What is the smallest ring lattice that shows the quadrupole insulator?

I am modelling a square lattice of silicon ring resonators with π flux per plaquette. The Benalcazar–Bernevig–Hughes model is said to have a quadrupole moment e/2, edge polarisations e/2 and corner modes. Can I see this by hand in a few rings? How does it connect to the nested Wilson loop, and what does "charge" mean for light?

Answer

Nine rings give the corner mode and its half charge in closed form, and the same algebra gives the bulk invariants.

Assume identical lossless rings with one mode each. Along both axes, sites alternate A, B and nearest-neighbour couplings alternate γ (within a cell), λ (between cells). Reversing the y bonds in every B column gives each plaquette one negative bond, which is flux π. Take γ, λ > 0, since their signs can be absorbed into the ring amplitudes. Eigenvalues E are detunings from the single-ring frequency. All numbers belong to this model, with assumed couplings γ = 20 GHz and λ = 50 GHz.

Nine rings

The shortest chain containing both couplings is A–B–A, with matrix

C = [[0, γ, 0], [γ, 0, λ], [0, λ, 0]].

Its eigenvalues are 0 and ±Ω, where Ω = √(γ² + λ²), and its zero mode is a = (λ, 0, −γ)/Ω. With S = diag(1, −1, 1) and the x factor written first, the 3 × 3 lattice is

H = C⊗1 + S⊗C.

Because S anticommutes with C,

H² = C²⊗1 + 1⊗C².

Also, S⊗S anticommutes with H, so modes pair up at ±E with equal weights on every ring. The spectrum is therefore one zero and the twofold levels ±Ω and ±Ω√2.

The zero mode is ψ = a⊗a. It occupies the AA rings of cells x, y = 0, 1, with

ψ(x, y) ∝ (−γ/λ)^(x+y).

Let n be the summed weight of the four negative modes on a ring. Completeness and pairing give 2n + |ψ|² = 1, so

n = 1/2 − |ψ|²/2.

Fill these modes with fermions of charge e, over a background −e/2 per site. The net charge is −e/2, distributed as |ψ|²; filling ψ too makes it +e/2. For light, n is the local density of modes integrated over negative detuning, and "half a charge" means half a missing mode.

The infinite lattice

Put g(k) = γ + λ exp(ik) = |g| exp(iφ). Then C becomes h(k) = [[0, g*], [g, 0]] and S becomes σz. Squaring as before gives E = ±D, with

D = √(2γ² + 2λ² + 2γλ(cos kx + cos ky)),

which is gapped for γ ≠ λ.

The vectors χ = (1, s exp(iφ(ky)))/√2, with s = ±1, diagonalise h(ky) with eigenvalues sm, where m = |g(ky)|. Each leaves a 2 × 2 problem h(kx) + smσz, whose lower state is

u = (sin(θ/2), −exp(iφ(kx)) cos(θ/2)), cos θ = sm/D.

Place all rings of a cell at its origin, and define the Wannier centre of a band v as (i/2π)∮v†∂v/∂k dk, modulo 1. Since χ is independent of kx, the Wilson loop along x is diagonal in s, and the Wannier bands are

ν = w/2 − sδ, δ = (1/4π)∮(m/D)φ′ dkx,

where w is the winding number of g and φ′ = dφ/dk = 1/2 + (λ² − γ²)/(2|g|²).

For γ < λ, w = 1 and φ′ > 0. As 0 < m/D < 1, we get 0 < δ < 1/2, so the Wannier bands are gapped. Here δ runs from 0.275 at ky = π to 0.412 at ky = 0.

For γ > λ, w = 0. Now φ′ has zero mean and rises with |g| while m/D falls, so δ < 0. Since φ swings back and forth once within ±π/2, δ > −1/4, and the Wannier bands are again gapped.

The nested Wilson loop gives the centre of one Wannier sector, u⊗χ, along ky. The variation of θ contributes nothing, and χ gives py = w/2. Reversing the amplitudes on BB rings turns H into h(kx)⊗σz + 1⊗h(ky), exchanging the roles of x and y, so px = w/2 too. The quadrupole moment, defined as e px py summed over both sectors, is

q_xy = e/2 for γ < λ, and 0 for γ > λ.

Edges and corners

Every chain with an odd number of sites has one zero mode, a(x) ∝ (−γ/λ)^x. For γ < λ it is bound to the end x = 0.

A strip of such width, periodic in y, has H = C⊗σz + 1⊗h(ky). Each chain eigenvalue ε gives a block h(ky) + εσz. The blocks ±ε have equal transverse profiles and opposite Wannier centres, so their polarisations cancel. The block ε = 0 gives edge bands ±|g(ky)|, the lower with centre w/2. For γ < λ the edge polarisation is thus e/2.

For any odd-sided square the nine-ring argument carries over, with ψ ∝ (−γ/λ)^(x+y) and charge ∓e/2. For γ > λ this mode moves to the opposite corner, which then ends on the weaker bonds.

Comparison of nine rings with the infinite quadrant

• Amplitude ratio per cell: −0.40 in both.
• Weight of ψ on the corner ring: λ⁴/Ω⁴ = 0.743, against (1 − γ²/λ²)² = 0.706.
• Edge level: Ω = 53.9 GHz, against a band from 30 to 70 GHz.
• Bulk level: Ω√2 = 76.2 GHz, against a band from 42.4 to 99.0 GHz.

The nine-ring levels are the edge and bulk bands at kx = ky = π/2. For γ < λ, the net charge of the nine rings, summed over the whole zero mode, equals the edge polarisation and the quadrupole moment of the large lattice: all three are e/2 modulo e.

The nine-ring levels Ω and Ω√2 are compared here with the edge band |g(k)| and the bulk band D along kx = ky = k, for γ = 20 GHz and λ = 50 GHz. Each band falls from k = 0 to k = π and crosses its nine-ring level at k = π/2, at 53.9 GHz for the edge and 76.2 GHz for the bulk. Only positive detunings are drawn; the negative ones mirror them about the corner mode at E = 0.

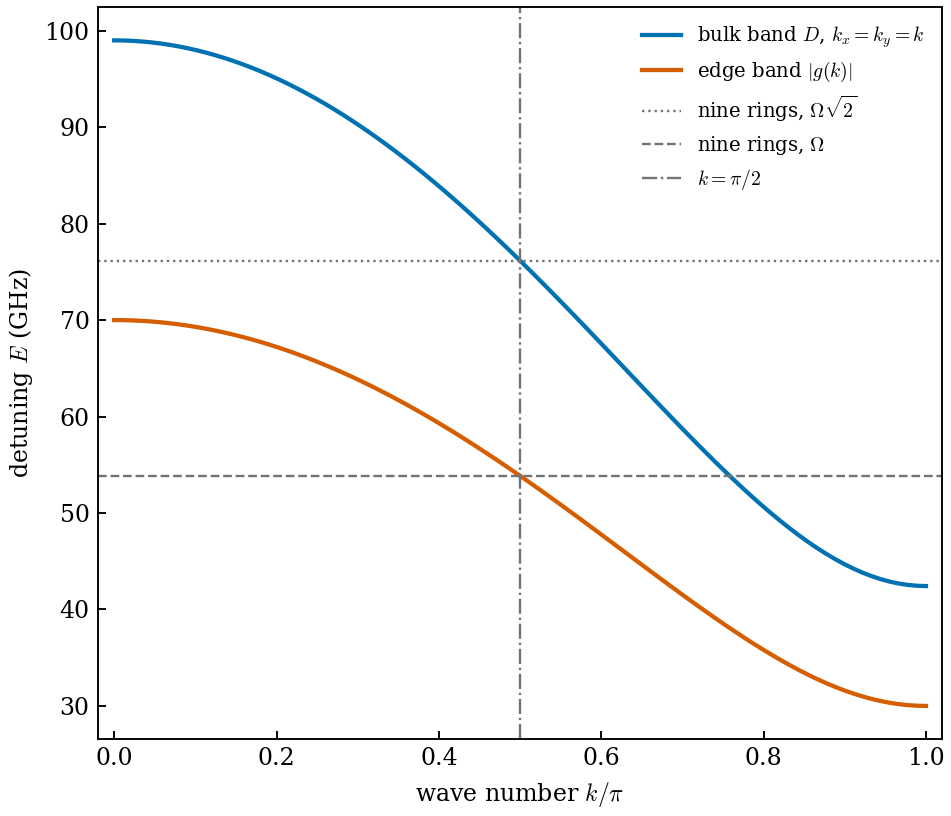

